# Small-signal gain and image conversion under a large blocker

## Statement

A memoryless stage has the transfer characteristic $y=f(x)$, where $f$ is odd and twice continuously differentiable. Its input is a blocker of amplitude $B>0$ plus a weak tone of amplitude $b$:

$$x(t)=B\cos(\omega_0t+\beta)+b\cos\big((\omega_0+\delta)t+\varphi\big),\qquad 0<|\delta|<\omega_0 .$$

The describing-function gain for the blocker alone is

$$G(B)=\frac{1}{\pi B}\int_0^{2\pi}f(B\cos\theta)\cos\theta\,d\theta .$$

To first order in $b$, the output contains two weak tones next to the blocker:

$$S\,b\cos\big((\omega_0+\delta)t+\varphi\big)+K\,b\cos\big((\omega_0-\delta)t+2\beta-\varphi\big),$$

with

$$\boxed{S=G+\frac B2\frac{dG}{dB},\qquad K=\frac B2\frac{dG}{dB}}$$

$S$ is the small-signal gain at the frequency of the weak tone. $K$ is the conversion gain to the image, the mirror frequency about the blocker.

## Conventions

- All amplitudes are peak values.
- $G$, $S$ and $K$ are real and carry a sign. A negative $K$ means that the image has the phase $2\beta-\varphi+\pi$.
- A prime on $f$ denotes the derivative with respect to its argument.
- "First order in $b$" refers to the limit $b\to0$ at fixed $B$. Step 1 bounds the remainder.

## Proof

### Step 1: linearise about the blocker

Define the blocker phase and the relative phase of the weak tone,

$$\theta=\omega_0t+\beta,\qquad \psi=\delta t+\varphi-\beta .$$

Then $\theta+\psi=(\omega_0+\delta)t+\varphi$, so the input is $x=B\cos\theta+b\cos(\theta+\psi)$. Taylor's theorem gives

$$y=f(B\cos\theta)+f'(B\cos\theta)\,b\cos(\theta+\psi)+\rho(t),\qquad |\rho(t)|\le\tfrac12Mb^2,$$

where $M$ is an upper bound of $|f''|$ on $[-B-b,\,B+b]$.

The phasor of $\rho$ at a frequency $\omega$ is twice the time average of $\rho\,e^{-i\omega t}$. Its magnitude is therefore at most $Mb^2$. Division by $b$ shows that the remainder changes either gain by at most $Mb$, which vanishes as $b\to0$.

### Step 2: expand the time-varying slope

The function $f'(B\cos\theta)$ is even in $\theta$, so its Fourier series contains cosines alone. Since $f$ is odd, $f'$ is even, and the slope is unchanged by $\theta\to\theta+\pi$. This removes the odd harmonics:

$$f'(B\cos\theta)=c_0+\sum_{k=2,4,\dots}c_k\cos k\theta,$$

$$c_0=\frac1{2\pi}\int_0^{2\pi}f'(B\cos\theta)\,d\theta,\qquad c_k=\frac1\pi\int_0^{2\pi}f'(B\cos\theta)\cos k\theta\,d\theta .$$

The slope is continuously differentiable in $\theta$, so the series converges uniformly and may be multiplied term by term.

### Step 3: find the two tones

The constant term of the slope gives $c_0b\cos(\theta+\psi)$, at the original frequency $\omega_0+\delta$. Each harmonic gives

$$c_kb\cos k\theta\cos(\theta+\psi)=\frac{c_kb}{2}\Big[\cos\big((k+1)\theta+\psi\big)+\cos\big((k-1)\theta-\psi\big)\Big].$$

These terms have the frequencies $(k+1)\omega_0+\delta$ and $(k-1)\omega_0-\delta$. For $k=2$ the second term is $(c_2b/2)\cos(\theta-\psi)$, and

$$\theta-\psi=(\omega_0-\delta)t+2\beta-\varphi ,$$

which is the image with the stated phase.

The remaining terms lie at $n\omega_0\pm\delta$ with $n=3,5,\dots$. Because $|\delta|<\omega_0$, all these frequencies exceed $2\omega_0$, whereas $\omega_0\pm\delta$ lie below $2\omega_0$. The blocker response $f(B\cos\theta)$ contains odd multiples of $\omega_0$, none of which equals $\omega_0\pm\delta$ for $0<|\delta|<\omega_0$. No other first-order term therefore falls on either tone, and

$$S=c_0,\qquad K=\frac{c_2}{2}=\frac1{2\pi}\int_0^{2\pi}f'(B\cos\theta)\cos2\theta\,d\theta .$$

### Step 4: express the difference of the gains through $G$

Integrate the definition of $G$ by parts, with $\cos\theta\,d\theta=d(\sin\theta)$. The boundary term vanishes because $\sin0=\sin2\pi=0$. Since

$$\frac{d}{d\theta}f(B\cos\theta)=-B\sin\theta\,f'(B\cos\theta),$$

the result is

$$G=\frac1\pi\int_0^{2\pi}f'(B\cos\theta)\sin^2\theta\,d\theta .$$

Insert $\sin^2\theta=(1-\cos2\theta)/2$ and compare with Step 3:

$$G=S-K .$$

### Step 5: express the sum of the gains through $G$

The output amplitude at the blocker frequency is $BG(B)$ when the blocker acts alone. Because $f'$ is continuous, the integral may be differentiated under the integral sign:

$$\frac{d(BG)}{dB}=\frac1\pi\int_0^{2\pi}f'(B\cos\theta)\cos^2\theta\,d\theta .$$

With $\cos^2\theta=(1+\cos2\theta)/2$ this becomes

$$G+B\frac{dG}{dB}=S+K .$$

### Step 6: solve for the two gains

Half the sum of the results of Steps 4 and 5 gives $S=G+(B/2)\,dG/dB$. Half their difference gives $K=(B/2)\,dG/dB$. This proves the statement. $\square$

## Consequences

**Amplitude and phase perturbations.** Expanding the cosines in the two output tones gives

$$Sb\cos(\theta+\psi)+Kb\cos(\theta-\psi)=(S+K)\,b\cos\psi\cos\theta-(S-K)\,b\sin\psi\sin\theta .$$

The part of the weak tone in phase with the blocker has gain $S+K=d(BG)/dB$. The part in quadrature has gain $S-K=G$. The image arises from the inequality of these two gains.

**Two weak tones.** Let $X_+$ and $X_-$ be the input phasors at $\omega_0+\delta$ and $\omega_0-\delta$. The first-order response is additive, and the result holds for either sign of $\delta$. The output phasor at the upper frequency is therefore

$$Y_+=S\,X_++K\,e^{2i\beta}X_-^* .$$

An input at the image frequency thus appears on top of the wanted signal with gain $K$.

**Saturated blocker output.** If $d(BG)/dB=0$ at the operating amplitude, then $S+K=0$. Together with $S-K=G$ this gives $S=G/2$ and $K=-G/2$. The weak tone then has half the gain of the blocker, and its image has the same magnitude.

**Cubic stage.** For $f(x)=a_1x+a_3x^3$, the averages of $\cos^2\theta$ and $\cos^4\theta$ are $1/2$ and $3/8$, so

$$G=a_1+\tfrac34a_3B^2,\qquad S=a_1+\tfrac32a_3B^2,\qquad K=\tfrac34a_3B^2 .$$

The blocker changes the gain of the weak tone by twice the amount by which it changes its own gain.

## Numerical illustration: CMOS low-noise amplifier

### Model

A model CMOS low-noise amplifier receives a blocker of 0 dBm at 2000 MHz and a wanted tone of −60 dBm at 2010 MHz. The input is matched, with an assumed resistance $R_{\mathrm{in}}=$ 50 Ω. The stage is taken as memoryless, with the smooth limiting characteristic

$$f(x)=\frac{\sqrt\pi}{2}\,a_1V_s\,\mathrm{erf}\!\left(\frac{x}{V_s}\right),\qquad f'(x)=a_1e^{-x^2/V_s^2}.$$

The small-signal voltage gain without a blocker is assumed to be $a_1=$ 5, and the input scale of limiting is assumed to be $V_s=$ 0.2 V. This $f$ is odd and smooth, so the premises hold.

### Closed form of the gains

Let $u=B^2/(2V_s^2)$. Since $2\cos^2\theta=1+\cos2\theta$,

$$f'(B\cos\theta)=a_1e^{-u}e^{-u\cos2\theta}.$$

The modified Bessel functions $I_n$ satisfy

$$\frac1{2\pi}\int_0^{2\pi}e^{-u\cos2\theta}\cos2n\theta\,d\theta=(-1)^nI_n(u).$$

Using this with $n=0$ and $n=1$ in Step 3 gives

$$S=a_1e^{-u}I_0(u),\qquad K=-a_1e^{-u}I_1(u),$$

and Step 4 gives

$$G=S-K=a_1e^{-u}\big[I_0(u)+I_1(u)\big].$$

The boxed result can be checked on this $G$. From $u\propto B^2$ follows $(B/2)\,d/dB=u\,d/du$. With $I_0'=I_1$ and $I_1'=I_0-I_1/u$,

$$u\frac{dG}{du}=a_1ue^{-u}\left[-I_0-I_1+I_1+I_0-\frac{I_1}{u}\right]=-a_1e^{-u}I_1=K .$$

### Values

A level $L$ in dBm denotes the power $P=10^{L/10}$ mW. A tone of peak amplitude $A$ delivers $P=A^2/(2R_{\mathrm{in}})$, hence $A=\sqrt{2R_{\mathrm{in}}P}$. The blocker amplitude is $B=$ 0.316 V, the wanted amplitude is $b=$ 0.316 mV, and $u=$ 1.25.

| Quantity | Value |
|---|---:|
| Blocker gain $G$ | 3.13 |
| Wanted-tone gain $S$ | 2.05 |
| Image conversion gain $K$ | −1.08 |
| Wanted output amplitude $Sb$ | 0.648 mV |
| Image output amplitude $\lvert K\rvert b$ | 0.342 mV |

The gain change of the wanted tone caused by the blocker is $20\log_{10}(S/a_1)=$ −7.75 dB. The image appears at 1990 MHz, and its level relative to the amplified wanted tone is $20\log_{10}(|K|/S)=$ −5.55 dB.

Voltage gain is plotted against the blocker level for the blocker ($G$), the wanted tone ($S$) and the image ($|K|$), with $a_1=$ 5, $V_s=$ 0.2 V and $R_{\mathrm{in}}=$ 50 Ω held fixed. For a weak blocker $G$ and $S$ coincide and the image vanishes; as the level rises, $S$ falls below $G$. The image gain passes through a maximum and then approaches $S$, so that under a strong blocker the image is nearly as large as the wanted tone.

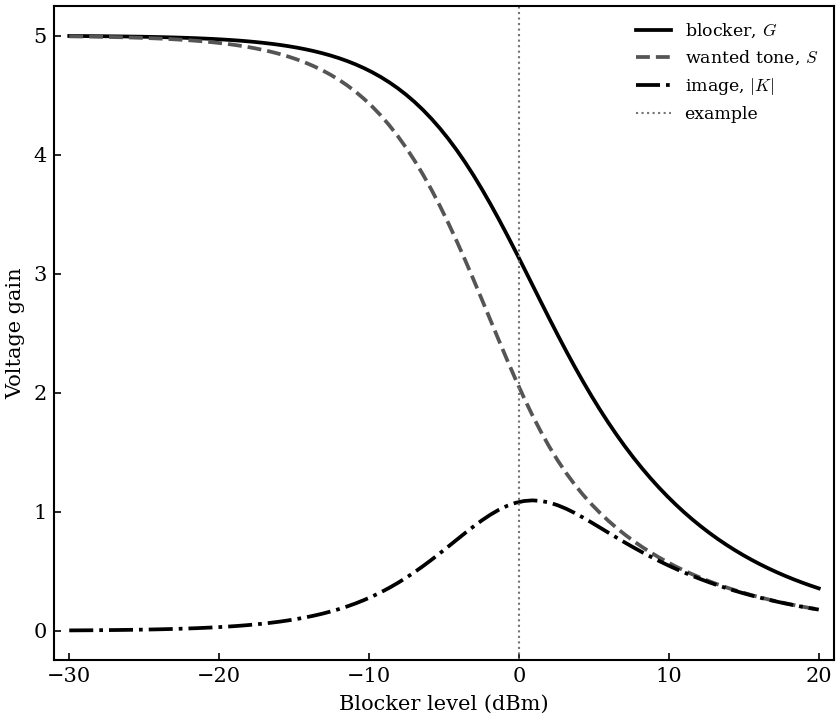

The bound of Step 1 controls the linearisation. Here $|f''(x)|=2a_1|x|e^{-x^2/V_s^2}/V_s^2$ has its maximum at $|x|=V_s/\sqrt2$, so one may take $M=\sqrt2\,e^{-1/2}a_1/V_s$. The remainder changes $S$ and $K$ by at most $Mb=$ 0.0068.